# The third moment of the Compton spectrum

## The spectrum and the claim

**Student:** The impulse approximation treats a bound electron as free during the collision. But the potential is still there after the kick. Where does it show up in the spectrum?

**Lecturer:** In the third moment. We work in atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. One nonrelativistic electron has the Hamiltonian $H=\mathbf p^2/2+V(\mathbf r)$, with $V$ real, local and independent of time. It starts in a real, normalised bound state $\psi$ of energy $E_0$. Brackets $\langle\cdots\rangle$ denote expectation values in $\psi$, and $A=H-E_0$, so that $A\psi=0$. Subscripts $z$ on $V$ and $\psi$ denote derivatives. Until we reach the Coulomb potential, $V$ is smooth and $\psi$ decays fast enough for all integrals to converge without boundary terms.

The X-ray photon transfers an energy $\omega$ and a momentum $q>0$ along $z$. To first order in the part of the coupling that is quadratic in the vector potential, the cross section is proportional to

$$S(q,\omega)=\sum_f\left|\langle f|e^{iqz}|\psi\rangle\right|^2\delta(\omega-E_f+E_0).\tag{1}$$

The sum includes the elastic line, the other bound states and any continuum. Completeness then gives $\int S\,d\omega=1$. Define the moments about the free recoil energy, a scaled variable and a profile:

$$m_k=\int\left(\omega-\frac{q^2}{2}\right)^kS\,d\omega,\qquad Y=\frac{\omega-q^2/2}{q},\qquad J(Y,q)=qS.\tag{2}$$

The $k$th moment of $J$ in $Y$ is $m_k/q^k$.

**Student:** And what does the impulse approximation predict for them?

**Lecturer:** It gives an electron of momentum $\mathbf p$ the free energy transfer $q^2/2+qp_z$, so it identifies $Y$ with $p_z$. With the momentum density $n(\mathbf p)$ of $\psi$, it replaces $J$ by the Compton profile

$$J_0(Y)=\int n(\mathbf p)\,\delta(Y-p_z)\,d^3p.\tag{3}$$

A real $\psi$ has $n(-\mathbf p)=n(\mathbf p)$, so $J_0$ is even. The approximation therefore predicts the mean $q^2/2$, the variance $q^2\langle p_z^2\rangle$ and a vanishing third central moment. I claim that the full spectrum (1) has, at every $q$,

$$\boxed{m_1=0,\qquad m_2=q^2\langle p_z^2\rangle,\qquad m_3=\frac{q^2}{2}\langle V_{zz}\rangle.}\tag{4}$$

I also claim that the leading correction to $J_0$ is of order $1/q$ and odd in $Y$.

## First derivation: operator algebra

**Student:** Equation (1) contains every excited state of an unspecified potential. How can you take moments without knowing those states?

**Lecturer:** Each power of $E_f-E_0$ can be replaced by the operator $A$ acting on $|f\rangle$. Completeness then removes the final states:

$$m_k=\left\langle e^{-iqz}\left(A-\frac{q^2}{2}\right)^k e^{iqz}\right\rangle.$$

The unitary operator $e^{iqz}$ shifts the momentum, $e^{-iqz}p_ze^{iqz}=p_z+q$, and it commutes with a local potential. Hence

$$e^{-iqz}Ae^{iqz}=A+qp_z+\frac{q^2}{2}.\tag{5}$$

Insert $e^{iqz}e^{-iqz}=1$ between the $k$ factors, and you have

$$m_k=\left\langle(A+qp_z)^k\right\rangle.\tag{6}$$

For $k=1$ this is $q\langle p_z\rangle$, which vanishes because $n(\mathbf p)$ is even. The mean is $q^2/2$, and the $m_k$ are central moments.

**Student:** I distrust that. Lifting the electron out of its well costs energy, so the binding energy ought to appear in the mean.

**Lecturer:** The mean is the energy of the state $e^{iqz}\psi$ minus that of $\psi$. The two states have the same density in space and therefore the same potential energy. Their kinetic energies differ by $q\langle p_z\rangle+q^2/2$, which leaves no room for a binding term.

For the next two moments, use $(A+qp_z)\psi=qp_z\psi$ on the rightmost factor of (6), and its adjoint on the leftmost:

$$m_2=q^2\langle p_z^2\rangle,\qquad m_3=q^2\langle p_z(A+qp_z)p_z\rangle=q^2\langle p_zAp_z\rangle+q^3\langle p_z^3\rangle.\tag{7}$$

The last term vanishes, again because $n(\mathbf p)$ is even.

**Student:** You dropped $A$ twice. Why can't I drop it a third time?

**Lecturer:** You may drop it where it stands next to $\psi$. In a product of two factors each one does. In a product of three, the middle factor acts on $p_z\psi$, which $A$ does not annihilate. Deleting $A$ everywhere in (6) gives $q^k\langle p_z^k\rangle$, the moments of the impulse approximation, so $k=3$ is the first place where the two can differ.

To evaluate the surviving term, expand the double commutator:

$$[p_z,[A,p_z]]=2p_zAp_z-p_z^2A-Ap_z^2.$$

The last two terms have zero expectation value. The kinetic energy commutes with $p_z=-i\partial_z$, so $[A,p_z]=iV_z$ and $[p_z,iV_z]=V_{zz}$. Therefore

$$\langle p_zAp_z\rangle=\tfrac12\langle V_{zz}\rangle.\tag{8}$$

Putting (8) into (7) completes the proof of (4).

**Student:** The curvature of a potential can be negative over large regions. Can the skew have either sign?

**Lecturer:** For a nondegenerate ground state it is positive. The operator $A$ is then positive on states orthogonal to $\psi$, and $p_z\psi$ is such a state because $\langle p_z\rangle=0$. The left side of (8) is therefore positive.

**Student:** Then I accept that the third moment in $Y$ is $\langle V_{zz}\rangle/(2q)$. That does not prove that the whole $1/q$ correction is odd. An even term with zero area and zero second moment would escape all your sum rules.

**Lecturer:** It would. To exclude it we need the correction as a function of $Y$, and the second derivation supplies that.

## Second derivation: following the recoiling wave packet

**Student:** Then start again from (1), without the operator formula for the moments.

**Lecturer:** Take the Fourier transform of the profile, whose Taylor coefficients are the moments:

$$F(s)=\int J\,e^{-isY}dY=1-i\frac{m_1}{q}s-\frac{m_2}{2q^2}s^2+i\frac{m_3}{6q^3}s^3+O(s^4).\tag{9}$$

Write $s=qt$, so that $s$ is the distance covered in the time $t$ at the recoil velocity $q$. Let $\Psi(\mathbf r,t)$ solve $i\partial_t\Psi=A\Psi$ with $\Psi(\mathbf r,0)=e^{iqz}\psi$. Expanding $\Psi$ in eigenstates and comparing with (1) gives

$$F(s)=e^{iq^2t/2}\int\Psi^*(\mathbf r,0)\,\Psi(\mathbf r,t)\,d^3r.$$

We solve this Schrödinger equation with an envelope $u$ that travels with the electron:

$$\Psi(\mathbf r,t)=e^{iqz-iq^2t/2}\,u(\mathbf r-s\hat{\mathbf z},s).$$

Apart from the phase factor, the time derivative $i\partial_t\Psi$ yields $q^2u/2-iq\,\partial_zu+iq\,\partial_su$. The kinetic energy yields $q^2u/2-iq\,\partial_zu-\nabla^2u/2$. The first two terms cancel between the two sides. With $\mathbf r$ now denoting the position in the moving frame, what remains is

$$\partial_su=-\frac{i}{q}(A+W_s)\,u,\qquad W_s(\mathbf r)=V(\mathbf r+s\hat{\mathbf z})-V(\mathbf r),\tag{10}$$

with $u(\mathbf r,0)=\psi(\mathbf r)$. The overlap becomes

$$F(s)=\int\psi(\mathbf r+s\hat{\mathbf z})\,u(\mathbf r,s)\,d^3r.\tag{11}$$

**Student:** So as $q$ grows at fixed $s$, the envelope has no time to change.

**Lecturer:** Yes, and the frozen envelope $u=\psi$ gives

$$F_0(s)=\int\psi(\mathbf r+s\hat{\mathbf z})\,\psi(\mathbf r)\,d^3r,$$

which by the autocorrelation theorem is the Fourier transform of $J_0$. That is the impulse approximation. To go beyond it, put

$$u=\psi+\frac{u_1}{q}+\rho,\qquad u_1=-i\,\psi\int_0^sW_{s'}\,ds'.$$

Since $A\psi=0$, this $u_1$ satisfies (10) at order $1/q$. Equation (11) becomes

$$F(s)=F_0(s)-\frac{i}{q}\,G(s)+\int\psi(\mathbf r+s\hat{\mathbf z})\,\rho\,d^3r,\tag{12}$$

with the real function

$$G(s)=\int d^3r\;\psi(\mathbf r+s\hat{\mathbf z})\,\psi(\mathbf r)\int_0^s\left[V(\mathbf r+s'\hat{\mathbf z})-V(\mathbf r)\right]ds'.\tag{13}$$

The inner integral, divided by $q$, is the phase lag that the change of potential produces along a straight flight path.

**Student:** This is an expansion for large $q$, yet you claimed (4) for every $q$. The remainder $\rho$ could spoil that.

**Lecturer:** Its equation follows from (10):

$$\partial_s\rho=-\frac{i}{q}(A+W_s)\rho-\frac{i}{q^2}(A+W_s)u_1,\qquad\rho(\mathbf r,0)=0.$$

The operator $A+W_s$ is Hermitian, so the first term conserves the norm, and the norm can grow no faster than the source feeds it. For $s>0$,

$$\|\rho\|\le\frac{1}{q^2}\int_0^s\left\|(A+W_{s'})\,u_1(s')\right\|ds',\tag{14}$$

and likewise for $s<0$. The integral does not contain $q$. By the Cauchy–Schwarz inequality, the last term of (12) is $O(1/q^2)$ at fixed $s$.

Now hold $q$ fixed and let $s$ be small. Then $u_1=-\tfrac{i}{2}s^2V_z\psi+O(s^3)$, and integrating the equation for $\rho$ gives

$$\rho=-\frac{s^3}{6q^2}\,A(V_z\psi)+O(s^4).$$

**Student:** That is of order $s^3$, just where you want to read off the third moment.

**Lecturer:** But at this order it enters (12) through its overlap with $\psi$, and $\int\psi\,A(V_z\psi)\,d^3r=0$ because $A$ is Hermitian and $A\psi=0$. The remainder contributes to $F$ from $s^4$ onwards. Through $s^3$, the functions $F_0$ and $G$ give $F$ at every $q$.

Expand them. In $F_0$ the odd powers vanish on integration by parts, and $\int\psi\,\psi_{zz}\,d^3r=-\langle p_z^2\rangle$, so

$$F_0=1-\tfrac12\langle p_z^2\rangle s^2+O(s^4).$$

In (13) the inner integral is $s^2V_z/2+s^3V_{zz}/6+\dots$, and the shifted wave function is $\psi+s\psi_z+\dots$. Thus

$$G=\frac{s^2}{2}\langle V_z\rangle+s^3\left[\frac16\langle V_{zz}\rangle+\frac12\int\psi\,\psi_zV_z\,d^3r\right]+O(s^4).$$

The mean force vanishes in a stationary bound state by Ehrenfest's theorem, so the $s^2$ term drops out. Since $\psi\psi_z=\partial_z(\psi^2)/2$, the remaining integral equals $-\langle V_{zz}\rangle/2$. The bracket is $(\tfrac16-\tfrac14)\langle V_{zz}\rangle$, and

$$G(s)=-\frac{\langle V_{zz}\rangle}{12}s^3+O(s^4).\tag{15}$$

Altogether,

$$F(s)=1-\frac{\langle p_z^2\rangle}{2}s^2+i\frac{\langle V_{zz}\rangle}{12q}s^3+O(s^4).$$

Comparison with (9) gives $m_1=0$, $m_2=q^2\langle p_z^2\rangle$ and $m_3=q^2\langle V_{zz}\rangle/2$. That is (4) again.

**Student:** You still owe me the parity.

**Lecturer:** Because $J$ is real, $F(-s)=F(s)^*$. This holds at every $q$, so it holds for the coefficient of $1/q$ in (12). Since $G$ is real, $G(-s)=-G(s)$. Inverting the transform term by term gives

$$J(Y,q)=J_0(Y)+\frac{J_1(Y)}{q}+O(q^{-2}),\qquad J_1(Y)=\frac1\pi\int_0^\infty G(s)\sin(sY)\,ds.\tag{16}$$

The function $J_1$ is odd, which excludes your even term. By (15), its first moment is zero and its third is $\langle V_{zz}\rangle/2$. It also follows that the symmetrised profile $[J(Y,q)+J(-Y,q)]/2$ differs from $J_0$ by $O(q^{-2})$.

The bound (14) controls finite ranges of $s$. Equation (16) is therefore a statement about profiles convolved with a fixed, even resolution function whose Fourier transform vanishes beyond some finite $|s|$.

## The harmonically bound electron

**Student:** Neither argument ever displayed a spectrum. I would like one whose lines I can add up myself.

**Lecturer:** Take the ground state of $V=\Omega^2r^2/2$. It has $\langle p_z^2\rangle=\Omega/2$ and $\langle V_{zz}\rangle=\Omega^2$, and the kick leaves the transverse motion unchanged. With ladder operators, $z=(a+a^\dagger)/\sqrt{2\Omega}$. Put $\lambda=q^2/(2\Omega)$. Since $[a,a^\dagger]=1$, the Baker–Campbell–Hausdorff formula gives

$$e^{iqz}=e^{-\lambda/2}\,e^{i\sqrt\lambda\,a^\dagger}e^{i\sqrt\lambda\,a},\qquad\langle n|e^{iqz}|0\rangle=e^{-\lambda/2}\frac{(i\sqrt\lambda)^n}{\sqrt{n!}}.$$

The spectrum is a row of lines with Poisson weights:

$$S(q,\omega)=\sum_{n=0}^\infty w_n\,\delta(\omega-n\Omega),\qquad w_n=e^{-\lambda}\frac{\lambda^n}{n!}.\tag{17}$$

The mean, variance and third central moment of a Poisson distribution all equal $\lambda$. The mean energy transfer is thus $\lambda\Omega=q^2/2$, while

$$m_2=\lambda\Omega^2=\frac{q^2\Omega}{2},\qquad m_3=\lambda\Omega^3=\frac{q^2\Omega^2}{2},$$

as (4) requires. The skewness is $\gamma=m_3/m_2^{3/2}=\lambda^{-1/2}=\sqrt{2\Omega}/q$.

**Student:** That checks the moments. Does it check the whole function $G$?

**Lecturer:** It does. Summing the Fourier transform of (17) gives

$$\ln F=\lambda\left(e^{-i\Omega s/q}-1\right)+\frac{iqs}{2}=-\frac{\Omega s^2}{4}+\frac{i\Omega^2s^3}{12q}+\frac{\Omega^3s^4}{48q^2}+\dots\tag{18}$$

Hence $F_0=e^{-\Omega s^2/4}$ and $G=-\Omega^2s^3F_0/12$. Now use (13) instead. Its inner integral is $\Omega^2(zs^2/2+s^3/6)$. The product of the two wave functions is a Gaussian of total weight $F_0$ centred at $z=-s/2$. Replacing $z$ by $-s/2$ gives the same $G$.

Multiplication by $is^3$ corresponds to $-d^3/dY^3$, so $J_1=-\Omega^2J_0'''/12$. Here $J_0$ is a Gaussian of variance $\Omega/2$. With $\xi=Y/\sqrt{\Omega/2}$,

$$J_0+\frac{J_1}{q}=J_0\left[1+\frac{\gamma}{6}\left(\xi^3-3\xi\right)\right].\tag{19}$$

**Student:** But (17) is a comb of delta functions at every $q$, and (19) is smooth. How can one approach the other?

**Lecturer:** The comb comes from the revivals of $|F|$ at multiples of $s=2\pi q/\Omega$, when the oscillator has completed a period. They move out of any fixed range of $s$ as $q$ grows. The lines lie at $Y_n=(n-\lambda)\Omega/q$, and the formula for Fourier coefficients recovers each weight from a single period:

$$w_n=\frac{\Omega}{q}\,\frac{1}{2\pi}\int_{-\pi q/\Omega}^{\pi q/\Omega}F(s)\,e^{isY_n}\,ds.$$

On this interval $|F|=e^{-\lambda[1-\cos(\Omega s/q)]}\le e^{-\Omega s^2/\pi^2}$, a Gaussian bound independent of $q$. For large $q$ we may therefore insert the expansion and extend the limits to infinity. The weight is the smooth profile (19) times the line spacing $\Omega/q$. Through first order in $\gamma$,

$$w_n\simeq\frac{e^{-\xi_n^2/2}}{\sqrt{2\pi\lambda}}\left[1+\frac{\gamma}{6}\left(\xi_n^3-3\xi_n\right)\right],\qquad\xi_n=\frac{n-\lambda}{\sqrt\lambda}.\tag{20}$$

For a numerical model, take an assumed oscillator quantum of 0.5 hartree, or 13.6 eV, and a momentum transfer of 5 atomic units, or 9.45 Å⁻¹. Then $\lambda$ is 25, the mean transfer is 340 eV, the standard deviation is 68.0 eV and the skewness is 0.20. The impulse column below is (20) without its $\gamma$ term.

| $n$ | $\xi_n$ | Poisson weight (17) | Impulse approximation | Corrected weight (20) |
|---|---|---|---|---|
| 15 | -2.0 | 0.00989 | 0.01080 | 0.01008 |
| 20 | -1.0 | 0.05192 | 0.04839 | 0.05162 |
| 25 | 0 | 0.07952 | 0.07979 | 0.07979 |
| 30 | 1.0 | 0.04541 | 0.04839 | 0.04517 |
| 35 | 2.0 | 0.01138 | 0.01080 | 0.01152 |

The odd term vanishes in the central row and reduces the error in each of the other four.

**Student:** Line 20 is stronger than line 30. Doesn't a positive third moment mean extra weight on the high side?

**Lecturer:** It does in the wing, where line 35 is stronger than line 15. The factor $\xi^3-3\xi$ changes sign at $|\xi|=\sqrt3$, and inside that range weight moves to the low side, which keeps the mean fixed. To first order in $\gamma$, the maximum of (19) obeys $-\xi-\gamma/2=0$. It lies at $Y=-\Omega/(2q)$, an energy $\Omega/2$ below the mean. You can see this in (17) as well: $w_n/w_{n-1}=\lambda/n$, so for integer $\lambda$ the two strongest lines are $n=\lambda-1$ and $n=\lambda$, and their midpoint is $\Omega/2$ below the mean.

Weight moves to the low side inside $|\xi|=\sqrt3$ and to the high side in the wings, and as $q$ grows the scaled departure $q(J-J_0)$ from the impulse approximation approaches the odd function $J_1$ of (19). The figure shows this for $\Omega$ = 0.5 hartree at momentum transfers of 5 and 20 atomic units. In place of the comb $J$ it uses the exact weights (17) divided by the line spacing $\Omega/q$, joined smoothly by writing $n!=\Gamma(n+1)$.

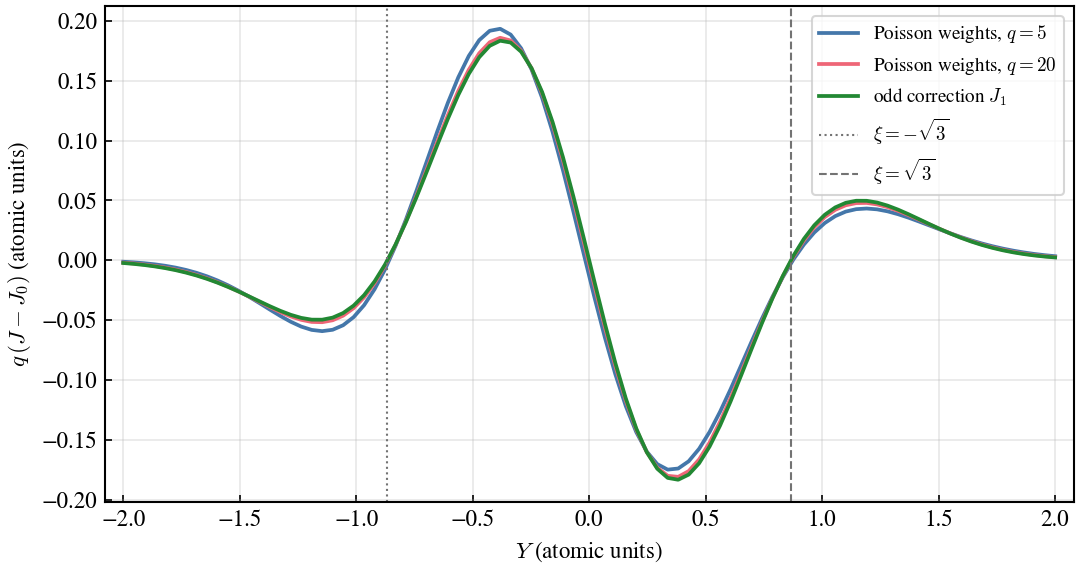

## The hydrogenic 1s state

**Student:** Now let me break the formula. For $V=-Z/r$, I find $V_{zz}=Z(r^2-3z^2)/r^5$, whose angular average is zero. So an s state has no third moment.

**Lecturer:** Your expression omits the origin. As a distribution, $\nabla^2V=4\pi Z\,\delta(\mathbf r)$. For the spherical state $\psi=(Z^3/\pi)^{1/2}e^{-Zr}$,

$$\langle V_{zz}\rangle=\tfrac13\langle\nabla^2V\rangle=\frac{4\pi Z}{3}\,\psi(0)^2=\frac43Z^4.$$

**Student:** You assumed a smooth potential, and now you differentiate a singular one twice.

**Lecturer:** Then go back to (7), which contains no derivative of $V$. We have $p_z\psi=iZ\cos\theta\,\psi$, with $\theta$ the polar angle. Its gradient grows as $1/r$ at the origin and is square integrable, so its energy is finite. This function has the 1s radial part and angular momentum $l=1$. The radial terms of $A$ therefore cancel as they do for $\psi$, leaving the centrifugal term $l(l+1)/(2r^2)=1/r^2$. With $\langle\cos^2\theta\rangle=1/3$ and $\langle r^{-2}\rangle=2Z^2$,

$$\langle p_zAp_z\rangle=Z^2\langle\cos^2\theta\rangle\langle r^{-2}\rangle=\frac23Z^4.$$

This agrees with (8) when the delta function is included. Also $\langle p_z^2\rangle=Z^2\langle\cos^2\theta\rangle=Z^2/3$, so

$$m_2=\frac{Z^2q^2}{3},\qquad m_3=\frac23Z^4q^2,\qquad\frac{m_3}{m_2^{3/2}}=2\sqrt3\,\frac{Z}{q}.\tag{21}$$

A small skewness thus requires $q\gg Z$.

## What each route assumes

**Student:** Both derivations begin by pulling out $e^{iqz}$. Which premises do they share?

**Lecturer:** Both use one nonrelativistic electron in a stationary bound state, a static local potential, and the definition (1) with all final states and all energy transfers included. Locality lets the phase factor pass through $V$. Without it, (5) gains the term $e^{-iqz}Ve^{iqz}-V$, whose expectation value adds to the mean. Beyond these premises, neither derivation uses a result of the other.

**Student:** What does the first need in addition?

**Lecturer:** It needs $p_z\psi$ to have finite kinetic and potential energy, so that (7) exists. Writing the result as $\langle V_{zz}\rangle$ also needs that second derivative to exist, at least as a distribution that can be averaged over $\psi^2$. These conditions admit the hydrogenic 1s state, and none of them restricts $q$.

The reality of $\psi$ served to remove $\langle p_z\rangle$ and $\langle p_z^3\rangle$. For a complex bound eigenstate the first still vanishes, because $p_z=i[H,z]$. The term $q^3\langle p_z^3\rangle$ then stays in (7), but the impulse approximation contains it too. The difference between the two third moments remains $q^2\langle V_{zz}\rangle/2$. This route delivers the three moments and leaves the line shape undetermined.

**Student:** And the second?

**Lecturer:** It needs more smoothness. We expanded $V$ and $\psi$ along the flight path, took the integral in (14) to be finite, and took $F$ to have four derivatives at $s=0$, so that the Taylor coefficients in (9) are the moments. The Coulomb potential is outside these premises, which is why (21) rests on the first route. The reality of $\psi$ makes $G$ real, and that makes $J_1$ odd.

For the moments, this route also holds at every $q$. For the line shape (16), it needs a fixed resolution in $Y$ and a $q$ large enough that the bound (14) is small over the range of $s$ which that resolution admits. Under those conditions it gives the whole leading correction, the odd function $J_1(Y)/q$, with third moment $\langle V_{zz}\rangle/(2q)$.